Dear colleague,

Two vertical excitation energies and one vibrational wavenumber fix the three parameters of a pseudo-Jahn-Teller model of Si₃, and the two energies suffice to decide whether its isosceles singlet lies below its equilateral triplet. I recover the parameters here from a set of data and follow the errors of the data into the results.

1. The data

The values are made for this exercise and rounded as data are, so the conclusions belong to the model trimer and not to real Si₃. Each atom has the mass m = 27.977 amu.

Equilateral triplet, harmonic wavenumber of the degenerate vibration:
   ν = 325 ± 5 cm⁻¹
Isosceles singlet, base and legs:
   b = 2.70 ± 0.01 Å,  l = 2.13 ± 0.01 Å
Vertical energy from the lowest singlet to the triplet:
   V = 0.92 ± 0.02 eV
Vertical energy from the lowest singlet to the second singlet:
   W = 1.43 ± 0.02 eV

V and W are differences between Born-Oppenheimer surfaces at the equilibrium geometry of the singlet. The ± values are standard deviations of five independent errors, the two legs counting as one datum, and σ denotes the value shared by V and W. I propagate errors to first order: a function f of the data dᵢ has the variance σ(f)² = Σ (∂f/∂dᵢ)² σ(dᵢ)². Energies of minima contain no zero-point energy, and the model has no spin-orbit coupling.

2. The model

Put the nuclei in the complex plane at

   zₖ = [a wᵏ − Q exp(iφ) w⁻ᵏ]/√3,  w = exp(2πi/3),  k = 0, 1, 2.

For Q = 0 this is an equilateral triangle of side a, which I hold fixed and take to be the same in all electronic states. The term in Q ≥ 0 is the degenerate vibration, with components Q cos φ and Q sin φ. It moves each atom by Q/√3, so the squared displacements add up to Q² and the mass of the mode is m. At φ = 0 the triangle is isosceles, with base b = a + Q and height H = √3 (a − Q)/2. The sides therefore give the amplitude as

   Q = b/2 − H/√3,  H = √(l² − b²/4).   (1)

I assume two electrons outside a closed core, in a degenerate pair of real orbitals x and y that are even and odd under reflection in the real axis. This is the configuration e², and I label its states in D₃ₕ with the primes omitted. All states share the elastic energy K₀Q²/2, with K₀ > 0. The vibration acts on each electron through the linear coupling

   h = FQ [cos φ (|x⟩⟨x| − |y⟩⟨y|) + sin φ (|x⟩⟨y| + |y⟩⟨x|)],

which moves the orbital energies to ±FQ. The energies depend on F through F², and I take F > 0.

The repulsion integrals, in charge-density notation, are A = (xx|xx) = (yy|yy), B = (xx|yy) and the exchange integral J = (xy|xy) > 0, all assumed independent of Q. The reflection makes (xx|xy) and (yy|xy) vanish, and invariance under rotation by 2π/3 requires A = B + 2J. With xy standing for x(1)y(2), the spatial functions and their repulsion energies are

   ³A₂:  (xy − yx)/√2,  energy B − J
   ¹E:   (xx − yy)/√2 and (xy + yx)/√2,  energy A − J = B + J
   ¹A₁:  (xx + yy)/√2,  energy A + J = B + 3J.

Measured from the triplet, the three levels lie at 0, 2J and 4J. The unknowns of the problem are J, F and K₀.

The triplet has one electron in each of the orbitals at ±FQ, so the coupling leaves it unshifted. In the basis of ¹A₁ and the two ¹E functions, in the order listed, the singlet Hamiltonian without the elastic term is

   [ 4J           2FQ cos φ    2FQ sin φ ]
   [ 2FQ cos φ    2J           0         ]
   [ 2FQ sin φ    0            2J        ]

The ¹E block contains no F, so this level has no linear Jahn-Teller splitting of its own. The combination of its components with coefficients cos φ and sin φ mixes with ¹A₁ through the element 2FQ, while the orthogonal combination stays uncoupled. The surfaces of the triplet, the middle singlet and the two mixed singlets are

   Eₜ = K₀Q²/2,
   Eₘ = K₀Q²/2 + 2J,
   E± = K₀Q²/2 + 3J ± √(J² + 4F²Q²).   (2)

None depends on φ. A distorted minimum is thus a circular trough, of which your isosceles triangle is one point: the model fixes the radius and leaves the angle free.

3. Distortion and spin crossover

Define the energy S = 4F²/K₀ and the ratio g = S/J = 4F²/(K₀J). The slope of the lowest singlet is

   dE₋/dQ = K₀Q [1 − S/√(J² + 4F²Q²)].

For g ≤ 1 the bracket is nowhere negative, and the minimum is at Q = 0. For g > 1, that is for F²/(K₀J) > 1/4, the bracket changes from negative to positive where the square root equals S. The singlet then distorts to a radius Q₀ given by

   U ≡ K₀Q₀² = S − J²/S.   (3)

The depth of its minimum below that of the triplet is

   Δ ≡ Eₜ(0) − E₋(Q₀) = S − 3J − U/2 = J [(g + 1/g)/2 − 3].   (4)

Δ is positive when g² − 6g + 1 > 0. Together with g > 1 this means g > 3 + 2√2, or

   F²/(K₀J) > (3 + 2√2)/4 = 1.457.   (5)

The effect is called hidden because the ground state at the equilateral geometry is the triplet, whose surface is stable and contains no F. The distortion comes from the mixing of two excited levels, and under condition (5) it carries the lower of them beneath the triplet minimum.

The surfaces E₋ and Eₜ cross where the square root in (2) equals 3J. The radius of this circle and its energy above the triplet minimum are

   Qₓ = √2 J/F,  Eₓ = K₀Qₓ²/2 = 4J/g.   (6)

Since Q₀²/Qₓ² = (g² − 1)/8, the singlet minimum lies outside the circle for g > 3. Each spin state is then the ground state at its own equilibrium geometry, and the ground state changes spin on the way from one to the other.

4. The inversion

At Q₀ the square root in (2) equals S, and the elastic term cancels from vertical differences. Hence V = S − 3J and W = S − J. The triplet vibrates at the angular frequency √(K₀/m) = 2πcν, with c the speed of light. Solving these relations gives

   J = (W − V)/2,  S = (3W − V)/2,
   K₀ = m (2πcν)²,  F = √(K₀S)/2.   (7)

Any data with W > 0, V < W and ν > 0 thus yield one parameter set, and it has J > 0 and g > 1. Substitution in the definition of g and in (4) gives

   g = (3W − V)/(W − V),
   Δ = (4VW − V² − 2W²)/(3W − V).   (8)

The wavenumber has dropped out of both. The numerator of Δ vanishes at V/W = 2 ± √2, and V < W excludes the upper root. Condition (5) therefore becomes a condition on the two energies alone:

   D ≡ V − (2 − √2) W > 0.   (9)

5. How the errors carry through

Write δ for a small change. Differentiating (7) gives

   δJ = (δW − δV)/2,  δS = (3δW − δV)/2,
   δK₀/K₀ = 2δν/ν,  δF/F = δν/ν + δS/(2S).

It follows that σ(J) = σ/√2 and σ(S) = √10 σ/2. The two terms of δF/F come from different data and add in quadrature. With S = 1.685 ± 0.032 eV, the parameters are

   J = 0.255 ± 0.014 eV,
   K₀ = 10.87 ± 0.33 eV/Å²,
   F = 2.14 ± 0.04 eV/Å.

These errors are correlated: J and S have the covariance σ², which is a correlation coefficient of 2/√5, and F shares the error of ν with K₀. The error of g must therefore be taken from (8), which gives δg = (W δV − V δW)/(2J²) and

   F²/(K₀J) = g/4 = 1.652 ± 0.065.

Treating the three parameter errors as independent would give the larger uncertainty ±0.12.

For the depth, (8) gives δΔ = α δV + β δW, with

   α = 5/4 − 1/(2g) + 1/(4g²) = 1.18,
   β = −3/4 + 1/(2g) − 3/(4g²) = −0.692.   (10)

Then σ(Δ) = σ √(α² + β²), and

   Δ = 0.097 ± 0.027 eV.

The error of V supplies the fraction α²/(α² + β²) = 0.74 of the variance, so V is the more useful of the two energies to refine.

The sign of Δ can be tested without linearisation, because D in (9) is linear in the data. Its standard deviation is σ √[1 + (2 − √2)²], and D = 0.082 ± 0.023 eV is positive by 3.6 standard deviations. An offset common to V and W, outside the independent errors assumed so far, leaves J unchanged and shifts D by √2 − 1 times the offset. To erase the singlet's advantage, both energies would have to be too high by 0.20 eV.

From (6), the spin changes at Qₓ = 0.169 Å. Differentiating Eₓ = 4J²/S gives

   δEₓ = (2/g² − 4/g) δV + (4/g − 6/g²) δW,

so the crossing lies Eₓ = 0.154 ± 0.015 eV above the triplet minimum. At φ = 0 the lowest singlet is a mixture of xx and yy, which have the diagonal energies 3J ± 2FQ and the coupling J. At Q₀ the weight of yy is [1 + √(1 − 1/g²)]/2 = 0.994, so the crossover takes the electrons from parallel spins in two orbitals to a state dominated by a pair in the lower orbital.

How does a singlet that starts 0.51 eV above the triplet end up below it? The plot shows the three lowest surfaces (2) against Q for the central values of J, F and K₀: Eₜ and Eₘ rise as parallel parabolas, while E₋ falls, crosses the triplet at Qₓ and reaches its minimum at Q₀, only Δ = 0.097 eV below the triplet minimum. The vertical gaps at Q₀ from E₋ to Eₜ and to Eₘ are the data V and W, both much larger than the depth they determine.

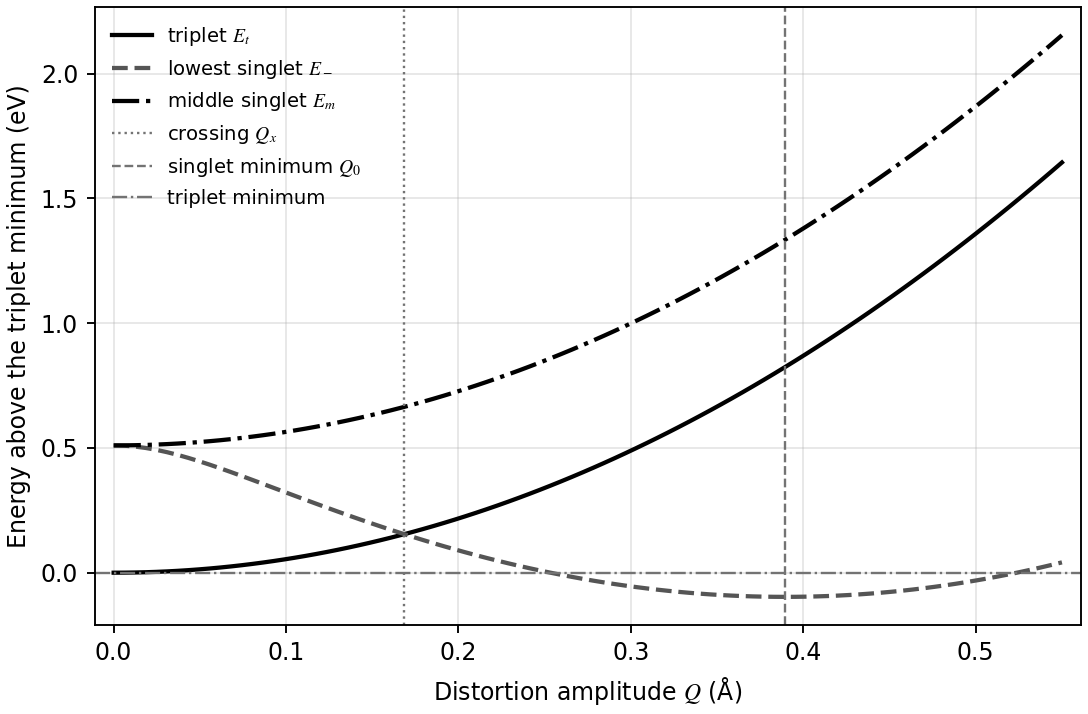

6. The geometry as a test

The side lengths have not entered the fit, so they test it. Equations (3) and (4) give Q₀ = √(U/K₀) and U = 2(V − Δ), whence

   δU = 2(1 − α) δV − 2β δW,  δQ₀/Q₀ = δU/(2U) − δν/ν.

The prediction is Q₀ = 0.389 ± 0.007 Å. Let Q′ be the amplitude obtained from the sides by (1), with

   δQ′ = [1/2 + b/(4√3 H)] δb − [l/(√3 H)] δl.

Your lengths give Q′ = 0.399 ± 0.010 Å. The two amplitudes rest on separate data, so their errors add in quadrature. They differ by 0.76 standard deviations of the difference, and the model passes this test.

Two further predictions follow from (2) and (7). At the equilateral geometry ¹E lies above the triplet by W − V = 0.51 ± 0.03 eV. At the singlet geometry the third singlet lies above the lowest by 3W − V = 3.37 ± 0.06 eV.

7. If one of the energies is missing

The geometry can replace either energy through U′ = K₀Q′². Its error follows from δU′/U′ = 2δν/ν + 2δQ′/Q′, which gives U′ = 1.73 ± 0.11 eV.

Without W, use Δ = V − U′/2, whose variance is σ² + σ(U′)²/4. The result is Δ = 0.056 ± 0.056 eV, less than two standard deviations from zero.

Without V, factor (3) as U = (S − J)(S + J)/S = W(1 + 1/g). For W < U′ < 2W, which the data satisfy, this inverts to

   g = W/(U′ − W),  J = W(U′ − W)/(2W − U′),  Δ = W − 2J − U′/2.

Differentiation gives

   δΔ = [1 + 2(g² + 1)/(g − 1)²] δW − [1/2 + 2g²/(g − 1)²] δU′.

This route yields g = 4.8, and at that value the errors of W and U′ are multiplied by 4.3 and 3.7. The result is Δ = -0.19 ± 0.40 eV. Its central value has the opposite sign, although Q′ and Q₀ agree within one standard deviation, and its error is more than ten times that obtained from V and W. These data would leave the order of the two minima open.

Of the three routes, the one through V and W has the smallest error and is the one that separates Δ from zero by more than three standard deviations. It places the model trimer beyond threshold (5), with the distorted singlet 0.097 ± 0.027 eV below the equilateral triplet.

With best wishes,
your colleague in theory